# Two cells and a one-bit converter

**Student:** A column of $N$ binary cells can deliver every count from 0 to $N$. How can a converter with fewer than $N+1$ codes be enough?

**Lecturer:** You accept a stated probability of clipping. Take $N=2$. Both cells store a 1, so each product $X_i$ equals its activation bit. The two bits are independent, and each is 1 with probability $p<1/2$. The converter step is one count. The sum $S=X_1+X_2$ has mean $\mu=2p$ and this distribution:

| Count | Probability | Distance from the mean |
|---|---|---|
| 0 | $(1-p)^2$ | $2p$ |
| 1 | $2p(1-p)$ | $1-2p$ |
| 2 | $p^2$ | $2(1-p)$ |

Three counts need two bits. A one-bit converter that reads count 2 as 1 is wrong with probability $p^2$. For an assumed activation probability $p=$ 0.02, that is 4.00 × 10⁻⁴.

**Student:** You cut off the top. The general statement cuts on either side of the mean.

**Lecturer:** It is the same cut. Let a count be clipped when $|S-\mu|\ge t$, and set $t=2(1-p)$. Since $p<1/2$, the other two distances are smaller than $t$, so count 2 alone is clipped.

**Student:** But $p^2$ is plain counting. Where does an exponential bound come from?

**Lecturer:** From Markov's inequality applied to $e^{\lambda(S-\mu)}$ with $\lambda>0$. Independence turns the mean of the exponential into a product:

$$P(S-\mu\ge t)\le e^{-\lambda t}M(\lambda)^2,\qquad M(\lambda)=(1-p)e^{-\lambda p}+p\,e^{\lambda(1-p)} .$$

At $t=2(1-p)$ the right side is $[\,p+(1-p)e^{-\lambda}]^2$, which tends to $p^2$ as $\lambda\to\infty$. So in this model the method reproduces the exact answer. For $N$ such cells, $M^N$ replaces $M^2$.

**Student:** Then why does the general statement contain no $p$?

**Lecturer:** Because it replaces $M$ by a larger function that is free of $p$. The second derivative of $\ln M$ is

$$q(1-q)\le\tfrac14,\qquad q=\frac{p\,e^{\lambda}}{1-p+p\,e^{\lambda}} .$$

Both $\ln M$ and its first derivative vanish at $\lambda=0$, so $\ln M\le\lambda^2/8$ for either sign of $\lambda$. Completing the square gives

$$-\lambda t+\frac{N\lambda^2}{8}=\frac N8\Big(\lambda-\frac{4t}{N}\Big)^2-\frac{2t^2}{N}.$$

Choose $\lambda=4t/N$, treat the lower tail in the same way, and add the two tails:

$$P(|S-\mu|\ge t)\le 2e^{-2t^2/N}.$$

This is Hoeffding's bound.

**Student:** Replacing $q(1-q)$ by $1/4$ looks wasteful when activations are sparse.

**Lecturer:** So keep the variance. Let $Y=X_i-p$ for the upper tail and $Y=p-X_i$ for the lower. Either way $Y\le1$, the mean is zero and the variance is $p(1-p)$. The function

$$\frac{e^z-1-z}{z^2}=\int_0^1(1-s)e^{sz}\,ds$$

increases with $z$. Comparing $z=\lambda Y$ with $z=\lambda$ gives

$$e^{\lambda Y}\le 1+\lambda Y+Y^2(e^\lambda-1-\lambda).$$

Take the mean, use $1+x\le e^x$, and multiply over the cells. With $V=Np(1-p)$, each tail is at most $\exp[-\lambda t+V(e^\lambda-1-\lambda)]$. This exponent is convex in $\lambda$ and smallest at $\lambda=\ln(1+t/V)$. Hence

$$P(|S-\mu|\ge t)\le 2e^{-V\,g(t/V)},\qquad g(u)=(1+u)\ln(1+u)-u .$$

This is Bennett's bound.

**Student:** Does it win in your two-cell model?

**Lecturer:** At $p=$ 0.02 it does:

| Two cells, count 2 clipped | Probability |
|---|---|
| Exact, $p^2$ | 4.00 × 10⁻⁴ |
| Variance-based bound | 0.00548 |
| Hoeffding's bound | 0.0429 |

**Student:** And for any $p$?

**Lecturer:** Compare the exponents at $t=2(1-p)$. Bennett's is $2(1-p)\big[(1+p)\ln\frac{1+p}{p}-1\big]$ and Hoeffding's is $4(1-p)^2$. Divide both by $2(1-p)$ and subtract:

$$f(p)=(1+p)\ln\frac{1+p}{p}-1-2(1-p),\qquad f''(p)=\frac{1}{p^2(1+p)}>0 .$$

The function $f$ is convex, grows without limit as $p\to0$, and is negative at $p=1/2$. It therefore has one zero in between, at $p=$ 0.0764. Below that value the variance-based bound is the tighter one for this cut.

**Student:** Now fix the clipping probability instead. What range does the general statement ask for?

**Lecturer:** Set Hoeffding's bound equal to $\varepsilon$ and write $L=\ln(2/\varepsilon)$. Then $t=\sqrt{NL/2}$, and the range is

$$2t=\sqrt{2NL},\qquad \log_2(2t)=\tfrac12\log_2N+\tfrac12\log_2(2L).$$

Here resolution means the base-2 logarithm of the range in counts, before rounding up to whole bits.

**Student:** Put $N=2$ and $\varepsilon=p^2$ into that. I get a range of 5.84 counts, but the sum spans only 2.

**Lecturer:** Correct. The bound guarantees a sufficient range, and for two cells that range is wider than the whole span. The formula falls below the span $N$ when $N>2L$. For $\varepsilon=$ 10⁻⁶, this means $N>$ 29.0. The two-cell model saves its bit because we used its exact distribution.

**Student:** Then show me a column where the bounds themselves save bits.

**Lecturer:** Take a model column with $N=$ 256, all cells storing 1, the same $p$, and $\varepsilon=$ 10⁻⁶. Setting Bennett's bound equal to $\varepsilon$ requires $g(u)=L/V$ with $u=t/V$. This rearranges to $(1+u)[\ln(1+u)-1]=L/V-1$, so

$$t=V\left\{\exp\!\left[1+W_0\!\left(\frac{L/V-1}{e}\right)\right]-1\right\},$$

where $W_0$ is the principal branch of the Lambert function, defined by $W e^W=x$, and $e$ is the base of natural logarithms. The ranges $2t$ are 32.6 counts from the variance and 86.2 from Hoeffding.

**Student:** The mean is 5.12 counts. Both windows reach below zero, where there are no counts.

**Lecturer:** So drop those codes and count from zero to the highest integer below $\mu+t$:

| Converter | Codes | Whole bits |
|---|---|---|
| Every count | 257 | 9 |
| Hoeffding's window | 49 | 6 |
| Variance-based window | 22 | 5 |

The exact binomial probability of clipping in the last row is 1.57 × 10⁻⁸, which is below the permitted $\varepsilon$.

**Student:** Does sparsity also change the growth with $N$?

**Lecturer:** Not at fixed $p$ and $\varepsilon$. As $N$ grows, $L/V\to0$, hence $u\to0$ and $g(u)/u^2\to1/2$. The variance-based half-width then approaches $\sqrt{2VL}$, and

$$\frac{t_{\text{variance}}}{t_{\text{Hoeffding}}}\to 2\sqrt{p(1-p)} .$$

Both resolutions grow as $\tfrac12\log_2N$, whereas covering every count takes $\log_2(N+1)$. Sparsity lowers the resolution by a constant that tends to $-\log_2\!\big[2\sqrt{p(1-p)}\big]$, which is 1.84 bits at $p=$ 0.02. Fourfold $N$ adds one bit to Hoeffding's resolution, and in the limit of large $N$ it adds one bit to the variance-based resolution too.

The plot below shows the two resolutions $\log_2(2t)$ and the full-count value $\log_2(N+1)$ against $N$, with $p=$ 0.02 and $\varepsilon=$ 10⁻⁶ held fixed. At large $N$ the curves of the two bounds run nearly parallel, with the variance-based one lower, while the curve for every count climbs about twice as steeply. At the left edge Hoeffding's curve lies above the one for every count, so there his bound saves nothing.

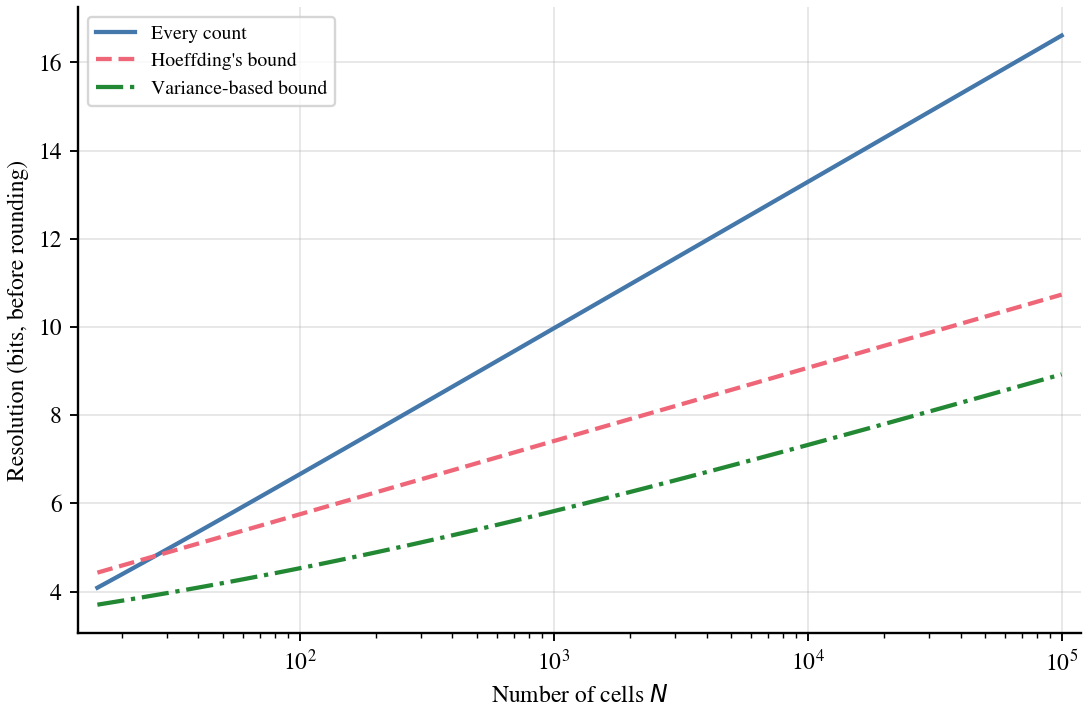

